# The no-signalling theorem for local quantum operations

Alice holds system $A$ and Bob holds system $B$. The theorem states that no trace-preserving operation on $A$, and no measurement on $A$ whose outcome is left unread, changes the reduced state of $B$:

$$
\mathrm{Tr}_{A'}\Big[\sum_i (K_i\otimes 1)\,\rho\,(K_i\otimes 1)^\dagger\Big]=\rho_B ,\qquad \sum_i K_i^\dagger K_i=1 .
$$

Bob's outcome probabilities are therefore independent of Alice's setting. They can still depend on her outcome, and the states for which they do are identified below.

## 1. Premises and conventions

1. The Hilbert spaces $\mathcal H_A$ and $\mathcal H_B$ have finite dimension. The joint state $\rho$ is a positive operator of unit trace on $\mathcal H_A\otimes\mathcal H_B$. It is the same for all settings chosen later.
2. An operation by Alice is given by finitely many Kraus operators $K_i:\mathcal H_A\to\mathcal H_{A'}$. They act on the joint system as $K_i\otimes 1$. The output space $\mathcal H_{A'}$ has finite dimension and may differ from $\mathcal H_A$.
3. In a measurement with setting $x$, the Kraus operators carry the outcome $a$ as a further label, $K^x_{a,i}$. Outcome $a$ has the effect $E^x_a=\sum_i K^{x\dagger}_{a,i}K^x_{a,i}$, and normalisation of probabilities requires $\sum_a E^x_a=1$. "Unread" means that the contributions of all outcomes are summed.
4. Bob's measurement with setting $y$ is described in the same way by operators $L^y_{b,j}$ and effects $F^y_b=\sum_j L^{y\dagger}_{b,j}L^y_{b,j}$, with $\sum_b F^y_b=1$.

Let $\{|m\rangle\}$ be an orthonormal basis of $\mathcal H_A$. Every operator $X$ on the joint space has the block form

$$
X=\sum_{m,n}|m\rangle\langle n|\otimes X_{mn},
$$

with operators $X_{mn}$ on $\mathcal H_B$. The partial trace is the linear map fixed by $\mathrm{Tr}_A(S\otimes T)=\mathrm{Tr}(S)\,T$, so $\mathrm{Tr}_A X=\sum_m X_{mm}$. The reduced states are $\rho_B=\mathrm{Tr}_A\rho$ and $\rho_A=\mathrm{Tr}_B\rho$.

For any operator $F$ on $\mathcal H_B$, the block form gives

$$
\mathrm{Tr}[(1\otimes F)X]=\sum_{m,n}\delta_{mn}\mathrm{Tr}(FX_{mn})=\mathrm{Tr}[F\,\mathrm{Tr}_A X]. \tag{1}
$$

Hence the reduced state determines the probabilities of every measurement on $B$.

## 2. Moving a local operator through the partial trace

**Lemma.** For every $K:\mathcal H_A\to\mathcal H_{A'}$ and every $X$ on $\mathcal H_A\otimes\mathcal H_B$,

$$
\mathrm{Tr}_{A'}[(K\otimes1)X(K^\dagger\otimes1)]
=\mathrm{Tr}_A[(K^\dagger K\otimes1)X]. \tag{2}
$$

*Proof.* Both sides are linear in $X$, so by the block form it suffices to take $X=S\otimes T$. The left side is then $\mathrm{Tr}(KSK^\dagger)\,T$. With matrix elements, where $k$ labels a basis of $\mathcal H_{A'}$,

$$
\begin{aligned}
\mathrm{Tr}(KSK^\dagger)
&=\sum_{k,m,n}K_{km}S_{mn}(K^\dagger)_{nk}\\
&=\sum_{m,n}\Big[\sum_k(K^\dagger)_{nk}K_{km}\Big]S_{mn}\\
&=\mathrm{Tr}(K^\dagger K S).
\end{aligned}
$$

The sums are finite, so their order may be changed. The result $\mathrm{Tr}(K^\dagger KS)\,T$ is the right side of (2). $\square$

The step moves an operator that acts on $A$ alone. The factor $T$ on Bob's side stays in place throughout.

## 3. The theorem and its converse

Write $E=\sum_iK_i^\dagger K_i$. Summing (2) over $i$ with $X=\rho$ gives

$$
\mathrm{Tr}_{A'}\Big[\sum_i(K_i\otimes1)\rho(K_i\otimes1)^\dagger\Big]
=\mathrm{Tr}_A[(E\otimes1)\rho]. \tag{3}
$$

The operation preserves the trace of every state on $A$ when $\mathrm{Tr}(E\sigma)=1$ for every density operator $\sigma$. For $\sigma=|\varphi\rangle\langle\varphi|$ this reads $\langle\varphi|(E-1)|\varphi\rangle=0$ for every unit vector $\varphi$. Since $E-1$ is Hermitian, all its eigenvalues vanish and $E=1$. Equation (3) then becomes

$$
\mathrm{Tr}_{A'}\Big[\sum_i(K_i\otimes1)\rho(K_i\otimes1)^\dagger\Big]=\mathrm{Tr}_A\rho=\rho_B ,
$$

which is the theorem. An unread measurement is the case in which the index $i$ is replaced by the pair $(a,i)$, because $\sum_{a,i}K^{x\dagger}_{a,i}K^x_{a,i}=\sum_aE^x_a=1$.

Trace preservation is also necessary if the reduced state is to be unchanged for every $\rho$. For a product state $\rho=\sigma\otimes\tau$, the right side of (3) is $\mathrm{Tr}(E\sigma)\,\tau$. Equality with $\rho_B=\tau$ for every $\sigma$ requires $\mathrm{Tr}(E\sigma)=1$ for every $\sigma$, and hence $E=1$ by the argument above.

## 4. Parameter independence

When both parties measure, the operators satisfy

$$
(1\otimes L)(K\otimes1)=K\otimes L=(K\otimes1)(1\otimes L),
$$

so the joint probabilities do not depend on which party acts first. They are

$$
\begin{aligned}
p(a,b\mid x,y)
&=\sum_{i,j}\mathrm{Tr}\big[(K^x_{a,i}\otimes L^y_{b,j})\,\rho\,(K^x_{a,i}\otimes L^y_{b,j})^\dagger\big]\\
&=\mathrm{Tr}[(E^x_a\otimes F^y_b)\rho], 
\end{aligned}\tag{4}
$$

where the second line uses cyclicity of the full trace. Summing over Alice's outcomes and applying (1) gives

$$
\sum_a p(a,b\mid x,y)=\mathrm{Tr}[(1\otimes F^y_b)\rho]=\mathrm{Tr}(F^y_b\rho_B). \tag{5}
$$

The right side does not contain $x$. This is parameter independence, $p(b\mid x,y)=p(b\mid y)$, with all probabilities conditioned on the quantum state $\rho$. Exchanging the roles of the parties gives $p(a\mid x,y)=p(a\mid x)=\mathrm{Tr}(E^x_a\rho_A)$.

If Alice's outcome $a$ is known and $p(a\mid x)>0$, Bob's conditional state follows from (2) by summing over $i$ at fixed $a$ and normalising:

$$
\rho^x_{B|a}=\frac{\mathrm{Tr}_A[(E^x_a\otimes1)\rho]}{p(a\mid x)} . \tag{6}
$$

Its average over the outcomes is

$$
\sum_a p(a\mid x)\,\rho^x_{B|a}=\mathrm{Tr}_A\Big[\Big(\sum_aE^x_a\otimes1\Big)\rho\Big]=\rho_B .
$$

The setting $x$ thus selects a decomposition of $\rho_B$ into conditional states, while their average is fixed.

## 5. When outcome independence fails

Outcome independence relative to $\rho$ means $p(b\mid a,x,y)=p(b\mid x,y)$ whenever $p(a\mid x)>0$.

**Proposition.** Outcome independence holds for all local measurements if and only if $\rho=\rho_A\otimes\rho_B$.

*Proof.* If $\rho=\rho_A\otimes\rho_B$, equation (4) gives $p(a,b\mid x,y)=p(a\mid x)\,p(b\mid y)$, and outcome independence follows.

Conversely, assume outcome independence for all local measurements. Let $P$ and $Q$ be projectors on $\mathcal H_A$ and $\mathcal H_B$, and let the parties measure $\{P,1-P\}$ and $\{Q,1-Q\}$. Then

$$
\mathrm{Tr}[(P\otimes Q)\rho]=\mathrm{Tr}(P\rho_A)\,\mathrm{Tr}(Q\rho_B).
$$

If $\mathrm{Tr}(P\rho_A)=0$, the left side vanishes too, because a joint probability cannot exceed its marginal. With $\Delta=\rho-\rho_A\otimes\rho_B$, the equation reads $\mathrm{Tr}[(P\otimes Q)\Delta]=0$.

By the spectral theorem every Hermitian operator is a linear combination of projectors, and every operator is a combination of two Hermitian ones. Linearity therefore gives $\mathrm{Tr}[(S\otimes T)\Delta]=0$ for all $S$ and $T$. The choice $S=|n\rangle\langle m|$, $T=|l\rangle\langle k|$ yields $\langle m k|\Delta|n l\rangle=0$ for every matrix element, so $\Delta=0$. $\square$

For a pure state, $\rho=\rho_A\otimes\rho_B$ implies $1=\mathrm{Tr}\rho^2=\mathrm{Tr}\rho_A^2\,\mathrm{Tr}\rho_B^2$. Neither factor exceeds 1, so both equal 1 and both reduced states are pure. The joint vector is then a product vector. Hence every entangled pure state violates outcome independence for some pair of local measurements, while (5) secures parameter independence for all of them.

## 6. A two-qubit model

Let each system be a qubit with ground state $|0\rangle$ and excited state $|1\rangle$, and let $\sigma_z|0\rangle=|0\rangle$, $\sigma_z|1\rangle=-|1\rangle$. Take

$$
|\psi\rangle=\sqrt{1-q}\,|00\rangle+\sqrt q\,|11\rangle,\qquad 0<q<1 .
$$

The diagonal blocks of $|\psi\rangle\langle\psi|$ give $\rho_B=(1-q)|0\rangle\langle0|+q|1\rangle\langle1|$.

Alice measures along $A_\alpha=\cos\alpha\,\sigma_z+\sin\alpha\,\sigma_x$, and Bob along $B_\beta=\cos\beta\,\sigma_z+\sin\beta\,\sigma_x$. With readout contrast $0<\eta\le1$ and outcomes $a,b=\pm1$, the effects are

$$
E_a=\tfrac12(1+a\eta A_\alpha),\qquad F_b=\tfrac12(1+b\eta B_\beta).
$$

Since $A_\alpha^2=1$, the eigenvalues of $E_a$ are $(1\pm\eta)/2\ge0$. The positive roots $K_a=\sqrt{E_a}$ are therefore valid Kraus operators.

Define $\mu=1-2q$ and $s=2\sqrt{q(1-q)}$, so that $\mu^2+s^2=1$. The expectation values in $|\psi\rangle$ follow from the action on the two basis vectors:

- $\langle\sigma_z\otimes1\rangle=\langle1\otimes\sigma_z\rangle=(1-q)-q=\mu$.
- $\langle\sigma_z\otimes\sigma_z\rangle=1$, because $|00\rangle$ and $|11\rangle$ both have eigenvalue 1.
- $\langle\sigma_x\otimes\sigma_x\rangle=s$, because this operator exchanges $|00\rangle$ and $|11\rangle$.
- Terms with a single $\sigma_x$ vanish, because they map $|\psi\rangle$ into the span of $|01\rangle$ and $|10\rangle$.

Inserting these values in (4) gives

$$
\begin{aligned}
p(a,b\mid\alpha,\beta)=\tfrac14\big[&1+a\eta\mu\cos\alpha+b\eta\mu\cos\beta\\
&+ab\,\eta^2(\cos\alpha\cos\beta+s\sin\alpha\sin\beta)\big]. 
\end{aligned}\tag{7}
$$

Summation over $a$ and over $b$, respectively, yields

$$
p(b\mid\beta)=\tfrac12(1+b\eta\mu\cos\beta),\qquad
p(a\mid\alpha)=\tfrac12(1+a\eta\mu\cos\alpha). \tag{8}
$$

Dividing (7) by $p(a\mid\alpha)$, subtracting $p(b\mid\beta)$ and using $1-\mu^2=s^2$ gives

$$
p(b\mid a,\alpha,\beta)-p(b\mid\beta)
=\frac{ab\,\eta^2 s\,(s\cos\alpha\cos\beta+\sin\alpha\sin\beta)}{2(1+a\eta\mu\cos\alpha)} . \tag{9}
$$

The marginal in (8) is free of $\alpha$, whereas the conditional probability depends on both $a$ and $\alpha$.

## 7. Numerical illustration: two aluminium transmons

Two aluminium transmons, each modelled by its two lowest levels, are joined by a cryogenic link of length $\ell=$ 30 m, taken as straight. Both parties choose their settings at the start of a common time window and store their records before its end. The window has an assumed duration of 60 ns. Light in vacuum needs $\ell/c=$ 100 ns for the distance, which is longer than the window. An influence that starts with one party's choice and travels at speed $c$ or less thus arrives after the other party's record is complete. The model accordingly uses local operators of the form $K\otimes1$ and $1\otimes L$.

The state is $|\psi\rangle$ with an assumed excited-state population $q=$ 0.3, and both readouts have an assumed contrast $\eta=$ 0.9. Bob measures at $\beta=\pi/4$. Alice either measures at $\alpha=0$, or measures at $\alpha=\pi/2$, or applies an energy-damping operation with assumed decay probability $g=$ 0.5. The damping operation has the Kraus operators

$$
G_0=|0\rangle\langle0|+\sqrt{1-g}\,|1\rangle\langle1|,\qquad G_1=\sqrt g\,|0\rangle\langle1| ,
$$

for which $G_0^\dagger G_0+G_1^\dagger G_1=|0\rangle\langle0|+(1-g+g)|1\rangle\langle1|=1$.

Equations (8) and (9) give the entries for the two measurements. The last column is the average of the two conditional probabilities, weighted with Alice's outcome probabilities. For damping, it is computed from the transformed joint state.

| Alice's operation | $p(a=+)$ | $p(b=+\mid a=+)$ | $p(b=+\mid a=-)$ | $p(b=+)$, $a$ unread |
|---|---|---|---|---|
| measurement, $\alpha=0$ | 0.680 | 0.804 | 0.251 | 0.627 |
| measurement, $\alpha=\pi/2$ | 0.500 | 0.890 | 0.365 | 0.627 |
| damping | – | – | – | 0.627 |

The damping operation does change the joint state. Alice's own excited-state population falls from $q$ to $(1-g)q=$ 0.150, and $\langle\sigma_x\otimes\sigma_x\rangle$ falls from $s=$ 0.917 to $s\sqrt{1-g}=$ 0.648. Bob's probability remains $\tfrac12(1+\eta\mu\cos\beta)=$ 0.627 in all three cases, so his record carries no information about Alice's choice. In both measurement rows the conditional probabilities lie on opposite sides of this value: outcome independence fails while parameter independence holds.

Bob's probability of $b=+$ varies with Alice's measurement angle $\alpha$ when her outcome is known, but stays on a horizontal line when it is unread. The plot shows the conditional probabilities from (8) and (9) and the marginal from (8), with $q=$ 0.3, $\eta=$ 0.9 and $\beta=\pi/4$ held fixed. The two curves cross on the line at $\alpha=$ 0.764 $\pi$, where the numerator of (9) vanishes and the outcomes are independent for this one pair of settings.

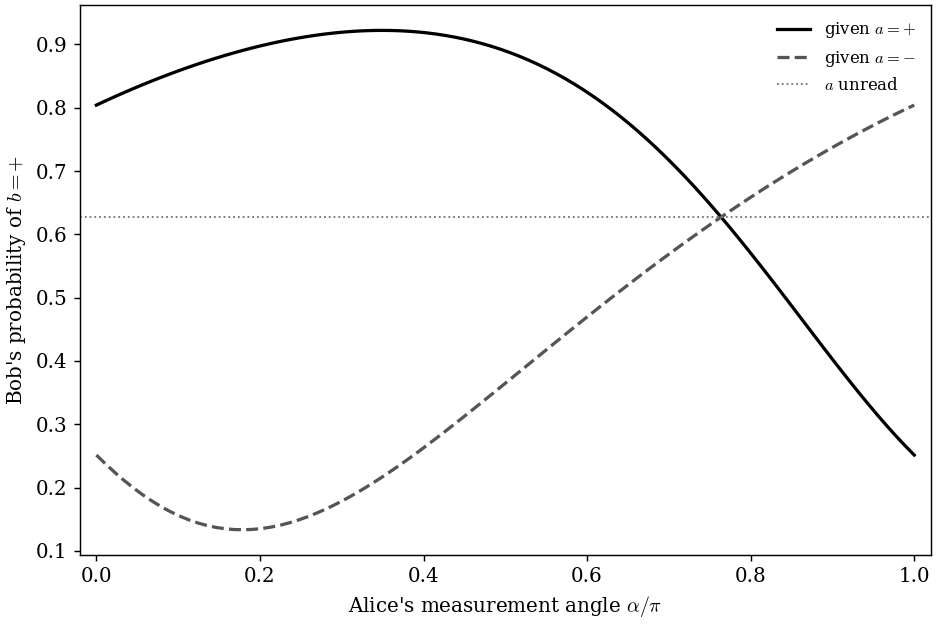

